# Dose uniformity beneath a hot-wire array

## Premises

**Student:** A row of hot wires is a row of separate sources, so I expect stripes in the film. What would make the dose beneath them uniform?

**Lecturer:** The contributions of many wires overlap, and we can calculate how much of the stripe pattern survives the overlap. Let the substrate be the plane $z=0$. The wires run parallel to the $y$ axis at height $z=d$ and at lateral positions $x=np$, where $p$ is the spacing and $n$ runs over all integers. The flux $J$ is the number of radicals arriving per unit substrate area and time, and the dose delivered in an exposure of length $t$ is $Jt$. We adopt five premises.

1. The wires are infinitely long lines of zero radius, so no wire intercepts radicals from another.
2. Every wire emits $S$ radicals per unit length and time, counted over all directions, and the flux is steady during the exposure.
3. The emission is the same at every point along a wire and is symmetric under rotation about the wire axis.
4. The radicals fly in straight lines, without collisions or reactions in the gas.
5. A radical that strikes a wall, or leaves the substrate after striking it, does not reach the substrate afterwards.

**Student:** The fifth premise sounds as if every radical has to stick. A self-limiting surface stops consuming them when it is saturated.

**Lecturer:** The premise allows a radical to leave without reacting, provided that it does not return. It makes $J$ the flux of radicals on their first flight, which is independent of the state of the surface. The reaction probability will enter separately. Premises 1 and 4 make the flight of each radical independent of the other wires and the other radicals, so the fluxes from different wires add.

## The flux from one wire

**Student:** Radicals also fly obliquely along the wire. I don't accept a drawing of the cross-section in place of a three-dimensional calculation.

**Lecturer:** Then we integrate in three dimensions. Let $\psi$ be the angle between a flight direction and the plane perpendicular to the wire, and let $\chi$ be the azimuth around the wire. The element of solid angle is $\mathrm d\Omega=\cos\psi\,\mathrm d\psi\,\mathrm d\chi$. A piece of wire of length $\mathrm dy$ emits $S\,w(\psi)\,\mathrm dy\,\mathrm d\Omega$ radicals per unit time into $\mathrm d\Omega$. The angular distribution $w$ does not depend on $\chi$, by premise 3. Because $S$ counts all directions,

$$2\pi\int_{-\pi/2}^{\pi/2}w(\psi)\cos\psi\,\mathrm d\psi=1. \tag{1}$$

Take the wire at $x=0$ and a substrate point at lateral position $x$. The perpendicular distance between them is $\rho=\sqrt{d^2+x^2}$. If $y$ is the displacement along the wire direction from the emitting piece to that point, the flight distance is $R=\sqrt{\rho^2+y^2}$.

The flight path meets the substrate normal at an angle whose cosine is $d/R$. A substrate area $\mathrm dA$ therefore subtends the solid angle $(d/R)\,\mathrm dA/R^2$ at the emitter. Adding all pieces of the wire gives

$$J_1(x)=S\int_{-\infty}^{\infty}w(\psi)\,\frac{d}{R^3}\,\mathrm dy .$$

Substitute $y=\rho\tan\psi$, so that $R=\rho/\cos\psi$ and $\mathrm dy=\rho\,\mathrm d\psi/\cos^2\psi$. Then $\mathrm dy/R^3=\cos\psi\,\mathrm d\psi/\rho^2$, and the remaining integral is the one in (1):

$$J_1(x)=\frac{Sd}{\rho^2}\int_{-\pi/2}^{\pi/2}w(\psi)\cos\psi\,\mathrm d\psi=\frac{S}{2\pi}\,\frac{d}{d^2+x^2}. \tag{2}$$

**Student:** The angular distribution has dropped out. Surely isotropic emission and a cosine law give different fluxes.

**Lecturer:** They are $w=1/(4\pi)$ and $w=\cos\psi/\pi^2$, and both satisfy (1), so both give (2). Particle conservation shows why. In the steady state, $S$ radicals per unit length and time cross a cylinder of radius $\rho$ around the wire. By premise 3 they cross it uniformly, with flux $S/(2\pi\rho)$. Projection onto the substrate multiplies this by $d/\rho$, which reproduces (2).

We can also count the radicals that reach the whole plane:

$$\int_{-\infty}^{\infty}J_1\,\mathrm dx=\frac{S}{2\pi}\Big[\arctan\frac{x}{d}\Big]_{-\infty}^{\infty}=\frac S2 . \tag{3}$$

This is the half of the emission that starts downward.

## Adding the wires

**Student:** The profile (2) has long tails. Does the sum over infinitely many wires even converge?

**Lecturer:** The sum is

$$J(x)=\sum_{n=-\infty}^{\infty}J_1(x-np). \tag{4}$$

For $0\le x\le p$ and $|n|\ge2$, each term is at most $Sd/[2\pi p^2(|n|-1)^2]$. These bounds have a finite sum, so the series converges uniformly by the Weierstrass test. Hence $J$ is continuous. Shifting $x$ by $p$ relabels the wires, so $J$ also has period $p$.

Define the wavenumbers $k_m=2\pi m/p$ for integer $m$, and the Fourier coefficients

$$c_m=\frac1p\int_0^pJ(x)\,e^{-ik_mx}\,\mathrm dx .$$

Uniform convergence allows us to integrate (4) term by term. In the term of wire $n$, put $\xi=x-np$. The exponential keeps its form because $e^{-ik_mnp}=1$, and the integration intervals of the different wires join to cover the real axis once:

$$c_m=\frac{Sd}{2\pi p}\int_{-\infty}^{\infty}\frac{e^{-ik_m\xi}}{\xi^2+d^2}\,\mathrm d\xi . \tag{5}$$

**Student:** You have traded a sum for an oscillating integral. How is that progress?

**Lecturer:** The integral follows from a single pole. For $k>0$, close the contour in the lower half of the complex $\xi$ plane. There $|e^{-ik\xi}|\le1$, and the denominator grows as $|\xi|^2$, so the contribution of the large semicircle tends to zero. The enclosed pole is at $\xi=-id$, with residue $e^{-kd}/(-2id)$. The contour runs clockwise, so the residue theorem gives

$$\int_{-\infty}^{\infty}\frac{e^{-ik\xi}}{\xi^2+d^2}\,\mathrm d\xi=-2\pi i\,\frac{e^{-kd}}{-2id}=\frac{\pi}{d}\,e^{-kd}.$$

Replacing $\xi$ by $-\xi$ shows that the integral is even in $k$, and (3) supplies the case $k=0$. Introduce the abbreviations

$$\bar J=\frac{S}{2p},\qquad b=\frac{2\pi d}{p},\qquad q=e^{-b},\qquad \varphi=\frac{2\pi x}{p}.$$

Equation (5) becomes

$$c_m=\bar J\,q^{|m|}. \tag{6}$$

Since $0<q<1$, the Fourier series converges absolutely and uniformly. Its sum is a continuous function with the same coefficients as $J$, so it equals $J$ by the uniqueness theorem for Fourier series. Pairing $m$ with $-m$ gives

$$J(x)=\bar J\left[1+2\sum_{m=1}^{\infty}q^m\cos m\varphi\right]. \tag{7}$$

Each cosine averages to zero over a period, so $\bar J$ is the mean flux.

**Student:** That is still an infinite series.

**Lecturer:** It is the real part of a geometric series. With $\zeta=qe^{i\varphi}$, whose modulus is less than 1, the bracket is

$$\operatorname{Re}\left[1+\frac{2\zeta}{1-\zeta}\right]=\operatorname{Re}\frac{(1+\zeta)(1-\zeta^*)}{|1-\zeta|^2}=\frac{1-q^2}{1-2q\cos\varphi+q^2}.$$

In the last step, $\zeta-\zeta^*$ is imaginary and drops out. Divide numerator and denominator by $2q$, and use $(q^{-1}-q)/2=\sinh b$ and $(q^{-1}+q)/2=\cosh b$. The result is

$$\boxed{\,J(x)=\frac{S}{2p}\,\frac{\sinh(2\pi d/p)}{\cosh(2\pi d/p)-\cos(2\pi x/p)}\,} \tag{8}$$

It holds under premises 1 to 5 for every $d>0$ and $p>0$.

**Student:** If I move the neighbours far away, I should get one wire back. Your prefactor goes to zero instead.

**Lecturer:** The fraction grows in compensation. Let $p\to\infty$ at fixed $x$ and $d$, so that $b$ and $\varphi$ tend to zero. To leading order the numerator is $b$ and the denominator is $(b^2+\varphi^2)/2$. Thus

$$J\to\frac Sp\,\frac{b}{b^2+\varphi^2}=\frac{S}{2\pi}\,\frac{d}{d^2+x^2},$$

which is (2).

## The ripple

**Student:** So how deep are my stripes?

**Lecturer:** The denominator of (8) is smallest beneath a wire, where $\cos\varphi=1$, and largest midway between wires, where $\cos\varphi=-1$. In terms of $q$, these denominators are proportional to $(1-q)^2$ and $(1+q)^2$. Cancelling against $1-q^2=(1-q)(1+q)$ leaves

$$J_{\max}=\bar J\,\frac{1+q}{1-q}=\bar J\coth\frac b2,\qquad J_{\min}=\bar J\,\frac{1-q}{1+q}=\bar J\tanh\frac b2 . \tag{9}$$

Their difference is $4q\bar J/(1-q^2)$, and their sum is $2(1+q^2)\bar J/(1-q^2)$. We define the peak-to-valley variation $W$ and the nonuniformity $U$ by

$$W=\frac{J_{\max}-J_{\min}}{\bar J}=\frac{2}{\sinh b},\qquad U=\frac{J_{\max}-J_{\min}}{J_{\max}+J_{\min}}=\frac{1}{\cosh b}. \tag{10}$$

Both are independent of $S$. Every point is exposed for the same time, so they describe the dose as well as the flux.

**Student:** According to (9), the peak lies above the mean by the fraction $2q/(1-q)$, and the valley lies below it by $2q/(1+q)$. Those differ, so you can't quote one number with a plus-or-minus sign.

**Lecturer:** They agree to first order in $q$, and we can bound the rest. Separate the term $m=1$ in (7), and use $|\cos m\varphi|\le1$ in the others:

$$\frac{J(x)}{\bar J}=1+2e^{-2\pi d/p}\cos\frac{2\pi x}{p}+r(x),\qquad |r|\le2\sum_{m=2}^{\infty}q^m=\frac{2q^2}{1-q}. \tag{11}$$

The remainder is at most the fraction $q/(1-q)$ of the amplitude $2q$. This fraction decreases as $d/p$ increases, and for $d\ge p$ it is at most 0.187 %. To that accuracy, the relative ripple for $d\ge p$ is

$$\frac{\delta J}{\bar J}\approx\pm2e^{-2\pi d/p}.$$

At $d=p$ this amplitude is 0.373 %.

**Student:** One wire's flux falls off as a power of distance. I don't see how adding power laws can produce an exponential.

**Lecturer:** The exponential describes the dependence on wavenumber. By (5), a periodic array samples the Fourier transform of the single-wire profile at multiples of $2\pi/p$. That profile has half-width $d$ at half maximum, and its transform is proportional to $e^{-|k|d}$. The sample at $k=0$ gives the mean, and the first sample beyond it is smaller by $e^{-2\pi d/p}$.

We can now turn a tolerance into a height. Since $\cosh b$ increases with $b$, equation (10) shows that $U\le U_*$, for a chosen $U_*$ between 0 and 1, is equivalent to

$$d\ge\frac{p}{2\pi}\operatorname{arcosh}\frac{1}{U_*}. \tag{12}$$

## A finite number of wires

**Student:** Your mean flux $S/(2p)$ doesn't contain $d$. I could raise the wires as far as I liked, remove the ripple and lose nothing. That can't be right.

**Lecturer:** It is right for the infinite array. By (3), each wire delivers $S/2$ per unit length at any height, and there is one wire for each width $p$. Raising the array spreads each wire's contribution, and distant wires replace what the nearest ones no longer supply.

To see what happens when those distant wires are absent, keep the $2M+1$ wires with $|n|\le M$, and retain the five premises. Call the resulting flux $J^{(M)}$. It is the flux (8) minus that of the missing wires:

$$J^{(M)}(x)=\sum_{n=-M}^{M}J_1(x-np)=J(x)-\bar J\,\Delta(x), \tag{13}$$

$$\bar J\,\Delta(x)=\sum_{n=M+1}^{\infty}\big[J_1(np-x)+J_1(np+x)\big].$$

For $|x|<Mp$, both terms in the bracket decrease as $n$ increases beyond $M$. The sum therefore lies between the integrals over a continuous $n$ starting from $M+1$ and from $M$. For either starting value $\nu$, equation (2) gives

$$\int_\nu^\infty J_1(np\mp x)\,\mathrm dn=\frac{\bar J}{\pi}\arctan\frac{d}{\nu p\mp x}.$$

Define, for $|x|<L$,

$$B(L,x)=\frac1\pi\left[\arctan\frac{d}{L-x}+\arctan\frac{d}{L+x}\right]. \tag{14}$$

The deficit then obeys

$$B\big((M+1)p,\,x\big)<\Delta(x)<B(Mp,\,x). \tag{15}$$

Both bounds increase with $d$ and tend to 1 as $d\to\infty$. Raising a finite array without limit therefore removes the flux along with the ripple.

**Student:** Then what can you guarantee across a substrate of finite width?

**Lecturer:** Take the strip $|x|\le X$, with $X<Mp$. The function $B$ is even in $x$, and for $0<x<L$

$$\frac{\partial B}{\partial x}=\frac d\pi\left[\frac{1}{d^2+(L-x)^2}-\frac{1}{d^2+(L+x)^2}\right]>0 .$$

Its largest value on the strip is thus at the edge. Combining this with $J\ge J_{\min}$ in (13) gives a lower bound for the whole strip:

$$J^{(M)}(x)>J_{\mathrm{low}}=\bar J\left[\tanh\frac{\pi d}{p}-B(Mp,X)\right]. \tag{16}$$

## From dose to growth

**Student:** In atomic layer deposition the reaction saturates. Why should the film care about any of this?

**Lecturer:** To answer that we need a surface model, which adds three premises. First, the precursor step of every cycle leaves the same density $n_s$ of reactive sites. Second, an arriving radical converts a site with probability $\beta(1-\theta)$, where $\theta$ is the fraction already converted and $\beta$ is a constant, independent of the angle of arrival. Third, conversion is irreversible, and the growth per cycle is $G=G_0\theta$, with $\theta$ taken at the end of the exposure and $G_0$ the saturated value.

For a local flux $J$, the site balance is

$$n_s\frac{\mathrm d\theta}{\mathrm dt}=\beta J(1-\theta),\qquad\theta(0)=0 .$$

Separating variables gives $-\ln(1-\theta)=\beta Jt/n_s$, so

$$G=G_0\left(1-e^{-u}\right),\qquad u=\frac{\beta Jt}{n_s}. \tag{17}$$

At fixed exposure time, $u$ is proportional to $J$. The sensitivity of growth to flux is therefore

$$\frac{\mathrm d\ln G}{\mathrm d\ln J}=\frac{u\,e^{-u}}{1-e^{-u}}=\frac{u}{e^u-1}. \tag{18}$$

Because $e^u-1>u$ for $u>0$, this factor is less than 1. It tends to 1 as $u\to0$, where the film copies the flux pattern, and to 0 as $u\to\infty$. Under the infinite array, to first order in $q$, the relative ripple in growth is $\pm2q\,\bar u/(e^{\bar u}-1)$, where $\bar u=\beta\bar Jt/n_s$.

**Student:** So I was right, and saturation removes the stripes.

**Lecturer:** It does so at the price of exposure time, which is set by the point with the lowest flux. Require $\theta\ge\theta_*$ everywhere, for a target $\theta_*<1$. Solving (17) for $t$ gives

$$t_0=\frac{n_s}{\beta\bar J}\ln\frac{1}{1-\theta_*},\qquad t_\infty=t_0\coth\frac{\pi d}{p},\qquad t_M=t_0\,\frac{\bar J}{J_{\mathrm{low}}}. \tag{19}$$

Here $t_0$ is the time needed under a uniform flux $\bar J$, and $t_\infty$ is the time needed under the infinite array, by (9). By (16), $t_M$ is sufficient for the whole strip under the finite array, provided that $J_{\mathrm{low}}>0$.

## Numerical illustration

**Student:** Then put in numbers for silicon nitride. Which matters more, the stripes or the missing wires?

**Lecturer:** Consider a model reactor in which tungsten wires release NH$_x$ radicals, counted as one species, onto a surface prepared by a silicon precursor. All its parameters are assumed, so the results belong to the model.

For the array, assume a spacing $p$ of 20 mm, a height $d$ of 25 mm and an emission rate $S$ of 1.0 × 10¹⁷ cm$^{-1}$ s$^{-1}$. Assume $M$ = 10, which means 21 wires, and a strip half-width $X$ of 100 mm. For the surface, assume a site density $n_s$ of 5.0 × 10¹⁴ cm$^{-2}$, a reaction probability $\beta$ of 0.01 and a saturated growth per cycle $G_0$ of 0.1 nm.

The mean flux of the infinite array is $\bar J$ = 2.50 × 10¹⁶ cm$^{-2}$ s$^{-1}$. For a tolerance $U_*$ of 1 %, equation (12) requires a height of at least 16.9 mm, which our array exceeds.

To measure the effect of the missing wires, define the edge drop $E=[J^{(M)}(0)-J^{(M)}(X)]/\bar J$ and evaluate it from the finite sum in (13). Our $X$ is a whole number of spacings, so the infinite array would give the same flux at both points. The table compares $E$ with the ripple (10), at the working height and at three other assumed heights.

| $d$ (mm) | $U$ (%) | $2e^{-2\pi d/p}$ (%) | $W$ (%) | $E$ (%) |
|---|---|---|---|---|
| 5 | 39.9 | 41.6 | 86.9 | 0.441 |
| 10 | 8.63 | 8.64 | 17.3 | 0.877 |
| 25 | 0.0776 | 0.0776 | 0.155 | 2.12 |
| 40 | 6.97 × 10⁻⁴ | 6.97 × 10⁻⁴ | 0.00139 | 3.19 |

At the two lower heights the stripes exceed the edge drop, and at the two greater heights the order is reversed. At the working height, $E$ is more than ten times $W$. The deficit $\Delta(X)$ there is 9.66 %, between the bounds of 9.02 % and 10.4 % from (15).

The plot below shows $W$ and $E$ against the height $d$ on a logarithmic vertical scale, with $p$ = 20 mm, $M$ = 10 and $X$ = 100 mm held fixed. Raising the wires suppresses the stripes almost exponentially, while the edge drop grows slowly over this range. The curves cross below the working height, and beyond that crossing the missing wires matter more than the stripes.

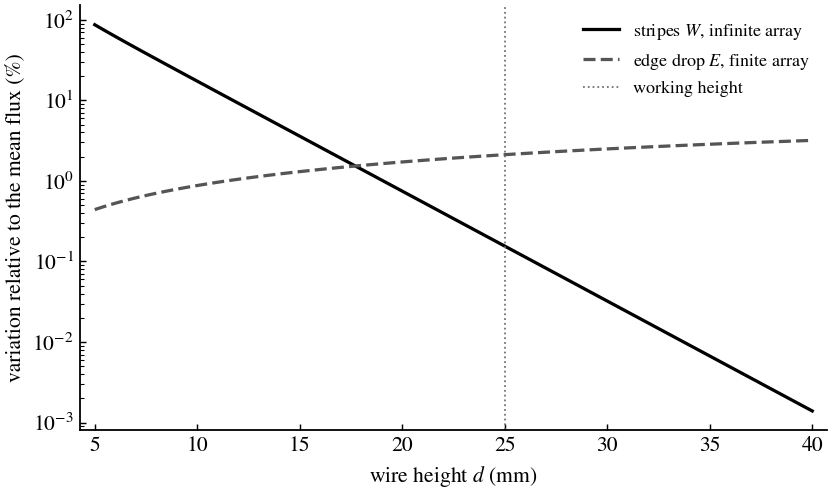

**Student:** And how much of that reaches the film?

**Lecturer:** Set the target $\theta_*$ at 99 %. Equation (19) gives $t_0$ = 9.210 s for a uniform flux and $t_\infty$ = 9.217 s for the infinite array. For the finite array, $J_{\mathrm{low}}/\bar J$ is 0.895, so an exposure of $t_M$ = 10.29 s meets the target across the strip.

With that exposure, (17) gives a growth per cycle of 0.09915 nm at the centre and 0.09905 nm at the edge. The dose at the edge is 2.29 % below the dose at the centre, and the model's silicon nitride film is thinner there by 0.099 %.